Dear colleague,

The first derivation below of the glide speed of a threading segment is **wrong**. It gives $2a\sqrt{Jw}$ for a long segment, where the right result is $a\sqrt{2Jw}$. I will take you through it, show that its answer breaks a speed limit, find and mend the faulty line, and work out what the slip costs in a model SiGe film 20 nm thick at 500 °C.

## The model

The threading segment is a line of length $l$ that runs from the interface to the free surface. It lies along a Peierls valley, with coordinate $x$ between $0$ and $l$, and the stress drives it toward the next valley, a distance $a$ away. My premises are these.

1. Double kinks nucleate at independent random places and times, at a rate $J$ per unit length. One event creates two kinks, of zero width and zero initial separation, and puts the line between them one valley ahead.
2. The two kinks run apart, each at the constant speed $w$ relative to the crystal, without diffusing. A kink that passes a point advances the line there by $a$.
3. Opposite kinks annihilate when they meet. A kink that reaches an end of the segment is lost, and no kink enters through an end.
4. Temperature and stress fix $J$ and $w$, which are uniform along the segment. When I compare film thicknesses I hold both fixed.
5. In the rate equations, opposite kinks are uncorrelated, so that their rate of encounter is proportional to the product of their mean densities.

Let $n_+$ and $n_-$ be the mean numbers per unit length of kinks moving toward larger and smaller $x$. Kinks pass a given point at the rate $w(n_++n_-)$, so the mean glide speed is

$$v=aw\,(n_++n_-). \tag{1}$$

A short segment needs no annihilation balance. A pair has left it within a time $l/w$, while the mean wait between nucleation events is $1/(Jl)$. In the limit $Jl^2/w\to0$, each pair sweeps the whole segment before the next is born. Each event then advances the segment by $a$, and

$$v=aJl. \tag{2}$$

Equations (1) and (2) are sound, and both derivations use them.

## The wrong attempt

Far from the ends of a long segment the two densities are equal, $n_+=n_-=n$. The wrong argument runs as follows. In a time $dt$ a kink covers the distance $w\,dt$, and so meets $nw\,dt$ opposite kinks. There are $n$ kinks of its sign per unit length, so annihilations occur at the rate $wn^2$ per unit length. Each nucleation adds one kink of each sign and each annihilation removes one, which gives

$$\frac{dn}{dt}=J-wn^2. \qquad\textbf{(wrong)} \tag{3}$$

The steady density is then $n=\sqrt{J/w}$. Inserting it in (1) gives the speed of a long segment, and equating that speed to (2) gives the crossover length:

$$v_\infty^{\rm wrong}=2a\sqrt{Jw},\qquad l_c^{\rm wrong}=2\sqrt{w/J}. \qquad\textbf{(wrong)} \tag{4}$$

Both expressions have the right dimensions, so a dimensional check lets them through. To catch the mistake we need a test that is sensitive to the numerical coefficient.

## The symptom: the line outruns its own nucleation events

Premises 1 to 3 put a ceiling on the speed, with no use of a rate equation or of premise 5. Start an infinite line straight at time zero, and ask whether a chosen point can have advanced by $k$ valleys at time $t$.

If it has, it lies within reach of an event that opened the $k$th valley. Within reach means no farther than $w\tau$ from an event that happened a time $\tau$ earlier. That event took place on a piece of line that had already advanced by $k-1$ valleys, so it lay within reach of a still earlier event, and so on. An advance of $k$ valleys therefore requires a chain of $k$ events, each within reach of the one before.

Follow such a chain backward in time. A link with a delay between $\tau$ and $\tau+d\tau$ can lie anywhere in an interval of length $2w\tau$, so the mean number of candidates is $2Jw\tau\,d\tau$. Because the events are independent, the mean number $M_k$ of chains obeys a recursion that starts from $M_0=1$ and is solved by induction:

$$M_k(t)=\int_0^t 2Jw\tau\,M_{k-1}(t-\tau)\,d\tau=\frac{(2Jwt^2)^k}{(2k)!}. \tag{5}$$

Let $P_k$ be the probability of an advance of at least $k$ valleys. The probability that a chain exists cannot exceed the mean number of chains. With $(2k)!\ge(2k/e)^{2k}$, where $e$ is the base of natural logarithms,

$$P_k\le M_k\le\left(\frac{e\,t\sqrt{Jw/2}}{k}\right)^{2k}. \tag{6}$$

The mean advance is $a\sum_{k\ge1}P_k$. Cut this sum at a value of $k$ that exceeds $e\,t\sqrt{Jw/2}$ by any fixed factor greater than one. Each term below the cut is at most one. By (6), the terms above it are bounded by a convergent geometric series that does not depend on $t$. Dividing by $t$, letting $t$ grow, and then letting the factor approach one, we obtain

$$v_\infty\le\frac{e}{\sqrt2}\,a\sqrt{Jw}. \tag{7}$$

The coefficient $e/\sqrt2$ is 1.92, and (4) claims 2. **The wrong speed is higher than the nucleation events can sustain.**

You can also see the conflict at a finite time. Equation (4) promises $k$ valleys in the time $t=k/(2\sqrt{Jw})$, at which (5) gives $M_k=(k^2/2)^k/(2k)!$. For $k$ = 100, the probability that the point has come as far as its supposed average is at most 1.0 × 10⁻⁵.

## The faulty line

The fault is in (3), in the step from "a kink covers $w\,dt$" to "it meets $nw\,dt$ opposite kinks". That step treats the opposite kinks as standing still, but they come toward it at the same speed. Two opposite kinks that face each other across a gap $d$ meet halfway, after a time $d/(2w)$. The partners that a kink meets during $dt$ therefore lie in a stretch of length $2w\,dt$, and the annihilation rate per unit length is $2wn_+n_-$.

No factor of one half for double counting cancels this two, because the product $n_+n_-$ counts each pair of one right-moving and one left-moving kink once. Equation (1) keeps the speed $w$, since it counts kinks passing a point fixed in the crystal. The mistake was to use that same speed for kinks passing each other.

## The mended derivation

With the relative speed $2w$, the balance for each kind of kink is

$$\frac{\partial n_\pm}{\partial t}\pm w\frac{\partial n_\pm}{\partial x}=J-2w\,n_+n_-. \tag{8}$$

In the uniform steady state $J=2wn^2$. Equation (1) gives the speed, and comparison with (2) gives the crossover length:

$$n=\sqrt{\frac{J}{2w}},\qquad v_\infty=a\sqrt{2Jw},\qquad l_c=\sqrt{\frac{2w}{J}}. \tag{9}$$

This speed is the fraction $2/e$ of the ceiling (7), so the symptom is gone. Since $l_c=1/n$, the crossover comes where the segment is as long as the mean spacing of like kinks on a long line.

Your film has a finite thickness, so we also need the curve that joins (2) to (9). Subtracting the two steady equations (8) shows that $n_++n_-$ is independent of $x$, so every point of the segment glides at the same mean speed. Put $V=v/v_\infty$ and $n_\pm=n(V\pm u)$, with $n$ from (9). Then (8) becomes

$$l_c\frac{du}{dx}=2\,(1-V^2+u^2). \tag{10}$$

No kinks enter through the ends, so $n_+(0)=0$ and $n_-(l)=0$. Thus $u$ rises from $-V$ to $V$, and it can pass through zero provided that $V<1$. Write $V=\sin\theta$ with $0<\theta<\pi/2$ and separate the variables:

$$\frac{l}{l_c}=\int_{-V}^{V}\frac{du}{2(1-V^2+u^2)}=\frac{\theta}{\cos\theta},\qquad v=a\sqrt{2Jw}\,\sin\theta. \tag{11}$$

This is the speed at any length under premises 1 to 5. Both $\theta/\cos\theta$ and $\sin\theta$ increase with $\theta$, so the speed increases with length. For $l\gg l_c$, $\theta$ approaches $\pi/2$ and the speed levels off at $v_\infty$. For $l\ll l_c$, expansion gives $V=l/l_c-\tfrac23(l/l_c)^3+\dots$, that is,

$$v=aJl\left(1-\frac{Jl^2}{3w}+\dots\right). \tag{12}$$

We can check the correction term without premise 5. Two events at $x$ and $x'$ open the same valley if their times differ by less than $|x-x'|/w$, because neither is then within reach of the other. Together they advance the segment by $a$ instead of $2a$. To second order in $J$, the rate of these lost advances is

$$\frac{J^2}{2}\int_0^l\!\!\int_0^l\frac{2|x-x'|}{w}\,dx\,dx'=\frac{J^2l^3}{3w}, \tag{13}$$

where the one half removes the double counting of the two events. Subtracting this from the nucleation rate $Jl$ and multiplying by $a$ reproduces (12). The direct count thus confirms the coefficient $2w$ in (8).

## The size of the error

First carry the slip to finite length, by writing $wn_+n_-$ for the loss term in (8). In terms of the halved densities $n_\pm/2$ and the doubled speed $2w$, the faulty steady equations and (1) take the form of the correct ones. Hence

$$v^{\rm wrong}(J,w,l)=v(J,2w,l). \tag{14}$$

The slip amounts to doubling the kink speed. It turns the correction in (12) into $Jl^2/(6w)$, half of what the count (13) demands. The relative excess of the wrong speed therefore starts as $Jl^2/(6w)$ on a short segment and tends to $\sqrt2-1$ on a long one.

For the numbers, take a (001) film of thickness $h$ = 20 nm and assume that the segment lies along a $\langle101\rangle$ direction inclined to the surface, so that $l=\sqrt2\,h$, or 28.3 nm. I assume a Peierls period $a$ = 0.33 nm and, for the film's stress at 500 °C, a nucleation rate $J$ = 2 nm⁻¹ s⁻¹ and a kink speed $w$ = 10000 nm/s. The temperature enters through these last two values. All three are parameters of a model, and the results below belong to that model rather than to measured SiGe.

The crossover length is 100 nm, where the wrong attempt gives 141 nm. The corresponding film thickness is 70.7 nm, against the wrong 100.0 nm. Equations (11) and (14) give the following speeds for your film and for thicker ones at the same $J$ and $w$.

| $h$ (nm) | $l/l_c$ | Mended speed (nm/s) | Wrong speed (nm/s) | Excess (%) |
|---|---|---|---|---|
| 20 | 0.283 | 17.8 | 18.2 | 2.4 |
| 50 | 0.707 | 36.6 | 40.6 | 10.9 |
| 100 | 1.41 | 51.3 | 62.9 | 22.6 |
| 500 | 7.07 | 64.7 | 90.1 | 39.2 |
| $\infty$ | $\infty$ | 66 | 93.3 | 41.4 |

Your film lies on the short side of the crossover. The short-segment law (2), which the slip leaves untouched, gives 18.7 nm/s for it. Annihilation lowers this by 4.9 %, whereas the faulty balance lowers it by 2.5 %. The speed comes out 2.4 % too high, while the plateau speed and the crossover thickness are both 41.4 % too high.

At what thickness does the slip begin to matter? The plot shows the mended and the wrong speed against $h$, at fixed $a$ = 0.33 nm, $J$ = 2 nm⁻¹ s⁻¹ and $w$ = 10000 nm/s: both follow the short-segment law (2) in thin films, but they have clearly parted by the crossover at 70.7 nm. In thick films the mended speed levels off at 66 nm/s, while the wrong one climbs through the ceiling (7) of 89.7 nm/s on its way to 93.3 nm/s.

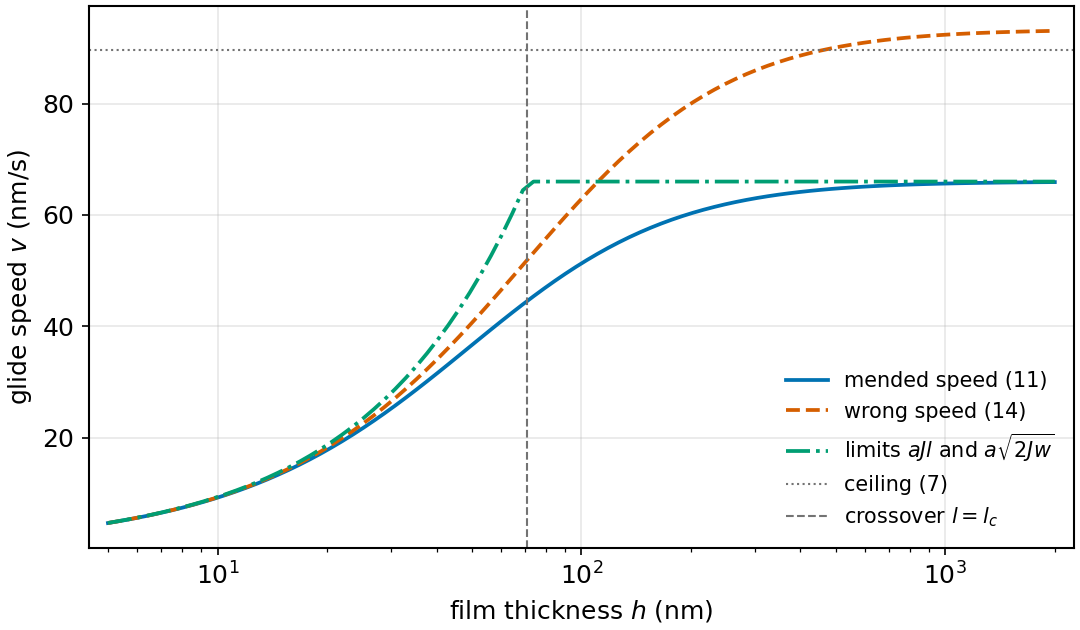

Suppose, finally, that you measure a thickness series at fixed temperature and stress, and that it follows (11): the speed grows in proportion to $h$ in thin films and levels off in thick ones. By (14), the wrong curve will fit it just as well as the right one, so the residuals cannot reveal the slip. With $a$ known, the initial slope gives the correct $J$ in either case, but the wrong fit returns half the true kink speed, 5000 nm/s instead of 10000 nm/s in this model. To get the kink speed from your plateau, use $w=v_\infty^2/(2a^2J)$.